# Habit plane from an array of disconnections

**Conventions.** Parent β and product α meet on coherent terraces. The axis $x$ lies in the terrace, $y$ runs along the disconnection lines, and $z$ is the terrace normal, with α on the side of larger $z$. The natural α period along $x$ is $(1+\varepsilon)$ times the natural β period, with $\varepsilon>0$. The periods along $y$ are equal, so the problem is one of plane strain.

At a step, a β lattice vector $\mathbf t_\beta$ with height $h>0$ faces an α lattice vector $\mathbf t_\alpha$. Let $S$ stretch $x$ by $1+\varepsilon$ and leave $z$ unchanged. The Burgers vector is

$$\mathbf b=\mathbf t_\alpha-S\,\mathbf t_\beta=(b_p,\,b_n),$$

with $b_p$ parallel and $b_n$ normal to the terrace. The case $b_p<0$ is treated. The mean distance between steps, measured along $x$ in natural β, is $L$. The habit plane contains $y$ and the vector $\mathbf v=(L,h)$, so its inclination to the terrace obeys $\tan\theta=h/L$.

## Problem 1: Spacing that removes the long-range stress

Both phases are isotropic with the same shear modulus $\mu$ and Poisson ratio $\nu$. They are equally thick, held flat, and carry no net force along $x$. To first order in $\varepsilon$, with the disconnections placed in one plane, find the $L$ at which the far stress vanishes.

**Solution.** Coherency forces the longer α into compression and β into tension. With equal moduli and thicknesses the elastic strains are $\mp\varepsilon/2$. For plane strain with $\sigma_{zz}=0$, the stress is $2\mu/(1-\nu)$ times the strain:

$$\sigma_{xx}^{\rm coh}=-\operatorname{sgn}(z)\,\frac{\mu\varepsilon}{1-\nu}.$$

Since $b_p<0$ removes length from α, the extra half-planes lie in β and end at the interface. One such edge dislocation at the origin gives

$$\sigma_{xx}=\frac{\mu|b_p|}{2\pi(1-\nu)}\,\frac{z(3x^2+z^2)}{(x^2+z^2)^2}.$$

The stress of a periodic array is its mean over $x$ plus Fourier components of wavenumber $2\pi n/L$. The latter decay as $e^{-2\pi|n||z|/L}$ times a linear function of $|z|$, so the mean remains far away. It equals the integral over one dislocation's field divided by $L$. With

$$\int_{-\infty}^{\infty}\frac{z(3x^2+z^2)}{(x^2+z^2)^2}\,dx=2\pi\operatorname{sgn}(z),$$

the array contributes $\operatorname{sgn}(z)\,\mu|b_p|/[(1-\nu)L]$. The sum with the coherency stress vanishes at

$$L_0=\frac{|b_p|}{\varepsilon},\qquad \tan\theta_0=\frac{h}{L_0}=\frac{\varepsilon h}{|b_p|}.$$

## Problem 2: Condition for conservative glide

A disconnection sweeps a terrace area $A$. Let $\rho_\alpha$ and $\rho_\beta$ be the atomic densities when both crystals share the terrace period. Find the $b_n$ for which no atoms need to be supplied or removed by diffusion.

**Solution.** The motion consumes a β slab of height $h$. The crystals are displaced by $b_n$ along the normal, so the α slab that replaces it has height $h+b_n$. The number of atoms to be supplied is

$$\Delta N=A\left[\rho_\alpha(h+b_n)-\rho_\beta h\right].$$

Setting this to zero gives

$$b_n=h\left(\frac{\rho_\beta}{\rho_\alpha}-1\right)=h_\alpha-h,$$

where $h_\alpha=\rho_\beta h/\rho_\alpha$ is the height of an α slab with as many atoms per terrace area as the β slab. Glide is conservative when the β slab and the α slab that replaces it contain equal numbers of atoms per terrace area.

## Problem 3: Finite-strain habit and tilt

The phenomenological theory requires the lattice deformation, followed by a rotation, to leave the habit plane undistorted and unrotated. Find this plane and the rotation, and compare them with Problem 1.

**Solution.** The natural α vector that faces $\mathbf v$ is

$$S\mathbf v+\mathbf b=\big((1+\varepsilon)L+b_p,\;h+b_n\big).$$

A rotation can bring it onto $\mathbf v$ if the lengths agree. The direction $y$ is unstretched, so no further shear is required. Write $m=\tan\theta=h/L$, $g=|b_p|/h$ and $\delta=b_n/h$. Equal lengths mean

$$(1+\varepsilon-gm)^2+(1+\delta)^2m^2=1+m^2 .$$

With $q=2\delta+\delta^2$ and $C=\varepsilon(2+\varepsilon)$, this is the quadratic

$$(g^2+q)m^2-2(1+\varepsilon)g\,m+C=0.$$

The root that vanishes with $\varepsilon$ is

$$m=\frac{C}{(1+\varepsilon)g+\sqrt{g^2-qC}},$$

real for $g^2\ge qC$. Expansion in $\varepsilon$ at fixed $g$ and $\delta$ gives

$$\tan\theta=\frac{\varepsilon}{g}+\frac{(2\delta+\delta^2)\,\varepsilon^2}{2g^3}+O(\varepsilon^3).$$

The first term is $h/L_0$, the result of Problem 1.

The rotation of α, counted positive from $x$ towards $z$, is the angle of $\mathbf v$ minus that of its α counterpart:

$$\varphi=\arctan m-\arctan\frac{(1+\delta)m}{1+\varepsilon-gm}.$$

To first order $gm=\varepsilon$, so the last denominator is 1 and

$$\varphi=-\frac{\delta\varepsilon}{g}+O(\varepsilon^2)=-\frac{b_n}{L_0}+O(\varepsilon^2).$$

For $b_n\to0$ we have $q\to0$, and the root becomes

$$m=\frac{\varepsilon(2+\varepsilon)}{g(2+\varepsilon)}=\frac{\varepsilon}{g}.$$

The disconnection habit then coincides with the phenomenological habit at finite $\varepsilon$, and $\varphi=0$.

## Problem 4: Disconnection for bcc to hcp

Let the bcc parameter be $a_\beta$ and the hcp parameters $a$ and $c=\sqrt2\,a_\beta$. Choose $x\parallel[1\bar11]_\beta$, $y\parallel[110]_\beta\parallel c$ and $z\parallel[\bar112]_\beta$. The terrace is $(\bar112)_\beta$ against a prism plane of hcp. Find $\varepsilon$, $h$, $b_p$ and $b_n$ for the step that pairs $[001]_\beta$ with an hcp vector of length $a$ at 60° to $x$.

**Solution.** Along $x$ the periods are $\sqrt3a_\beta/2$ and $a$, hence

$$\varepsilon=\frac{2a}{\sqrt3\,a_\beta}-1 .$$

In the $(x,z)$ frame the step vectors are

$$\mathbf t_\beta=a_\beta\left(\frac1{\sqrt3},\frac{\sqrt6}{3}\right),\qquad \mathbf t_\alpha=a\left(\frac12,\frac{\sqrt3}{2}\right).$$

The stretched β vector has $x$ component $(1+\varepsilon)a_\beta/\sqrt3=2a/3$. Therefore

$$h=\frac{\sqrt6}{3}a_\beta,\qquad b_p=\frac a2-\frac{2a}{3}=-\frac a6,\qquad b_n=\frac{\sqrt3}{2}a-\frac{\sqrt6}{3}a_\beta .$$

Adding a terrace period to one step vector changes $b_p$ by a multiple of $a$, so $a/6$ is the smallest magnitude for this pair of heights.

The cell spanned by the terrace periods and the step vector holds two atoms in each phase. The second hcp atom reaches its site by a shuffle, which leaves the lattice vectors unchanged. Equal atom numbers per terrace area make $b_n$ the height difference of Problem 2, so glide is conservative.

Substitution into Problem 1 gives

$$\tan\theta_0=\frac{\varepsilon h}{|b_p|}=4\sqrt2-2\sqrt6\,\frac{a_\beta}{a}.$$

## Problem 5: A model alloy of the Ti-Mo kind

A model alloy represents the bcc to hcp transformation of Ti-Mo. Its lattice parameters are assumed: $a_\beta$ = 0.33 nm, $a$ = 0.295 nm and $c=\sqrt2a_\beta$. Find the disconnection spacing, the habit plane in bcc indices and the tilt.

**Solution.** Problem 4 gives $\varepsilon$ = 0.0322, $h$ = 0.269 nm, $b_p$ = −0.0492 nm and $b_n$ = −0.0140 nm. Thus $g$ = 0.182 and $\delta$ = −0.0518.

The trace $(1,m)$ has the normal $(-m,1)$ in the $(x,z)$ frame. Converted to cubic axes, this normal is proportional to

$$-\frac{m}{\sqrt3}[1\bar11]+\frac1{\sqrt6}[\bar112].$$

Its first two components are opposite, so the habit plane is $(\bar1\,1\,r)_\beta$ with

$$r=\frac{2-\sqrt2\,m}{1+\sqrt2\,m}.$$

The formulas of Problems 1 and 3 give:

| Quantity | First order | Finite strain |
|---|---:|---:|
| Spacing $L$ (nm) | 1.53 | 1.60 |
| $\tan\theta$ | 0.177 | 0.169 |
| Inclination $\theta$ (degrees) | 10.0 | 9.58 |
| Index $r$ | 1.40 | 1.42 |
| Tilt $\varphi$ (degrees) | 0.525 | 0.501 |

The two habit planes differ by 0.438 degrees. Since $b_n<0$ here, the second-order term of Problem 3 lowers the inclination, and α rotates from $x$ towards $z$.

The finite-strain inclination lies below the first-order value for $\delta<0$ and above it for $\delta>0$, and the two agree at $\delta=0$. Both are plotted against $\delta=b_n/h$, with $\varepsilon$ = 0.0322 and $g$ = 0.182 held at the values of the model alloy, whose own $\delta$ = −0.0518 is marked.

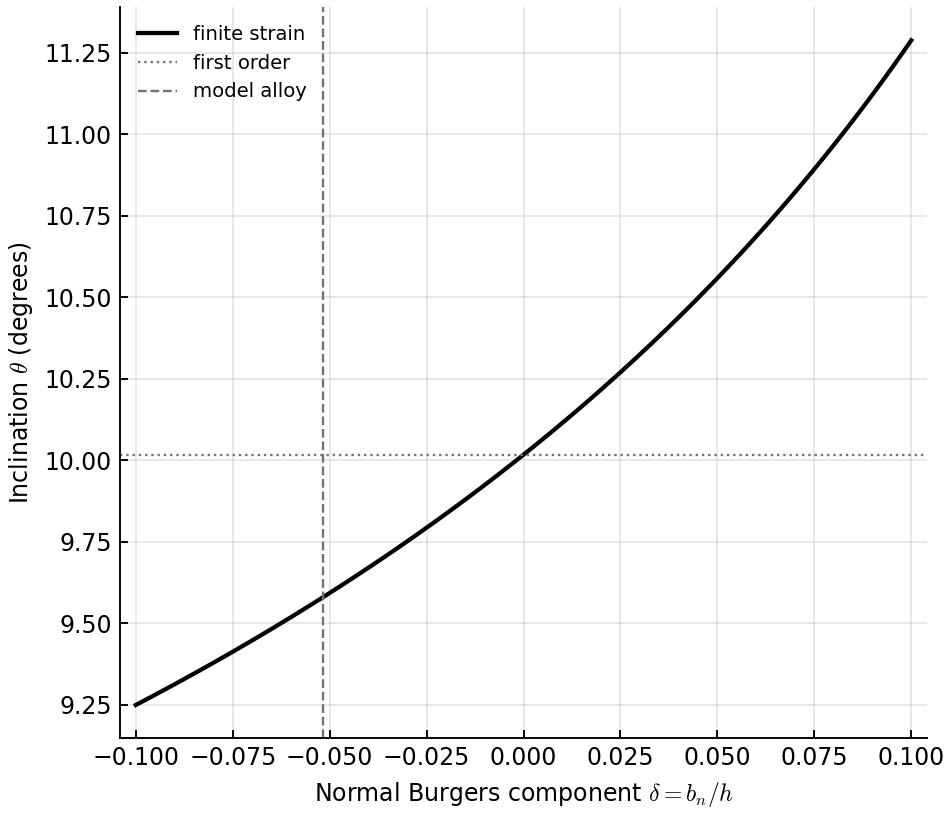

The model's phenomenological habit plane is therefore $(\bar1\,1\,r)_\beta$ with $r$ = 1.42, inclined by 9.58 degrees to the $(\bar112)_\beta$ terrace. These values follow from the assumed lattice parameters and belong to the model alloy.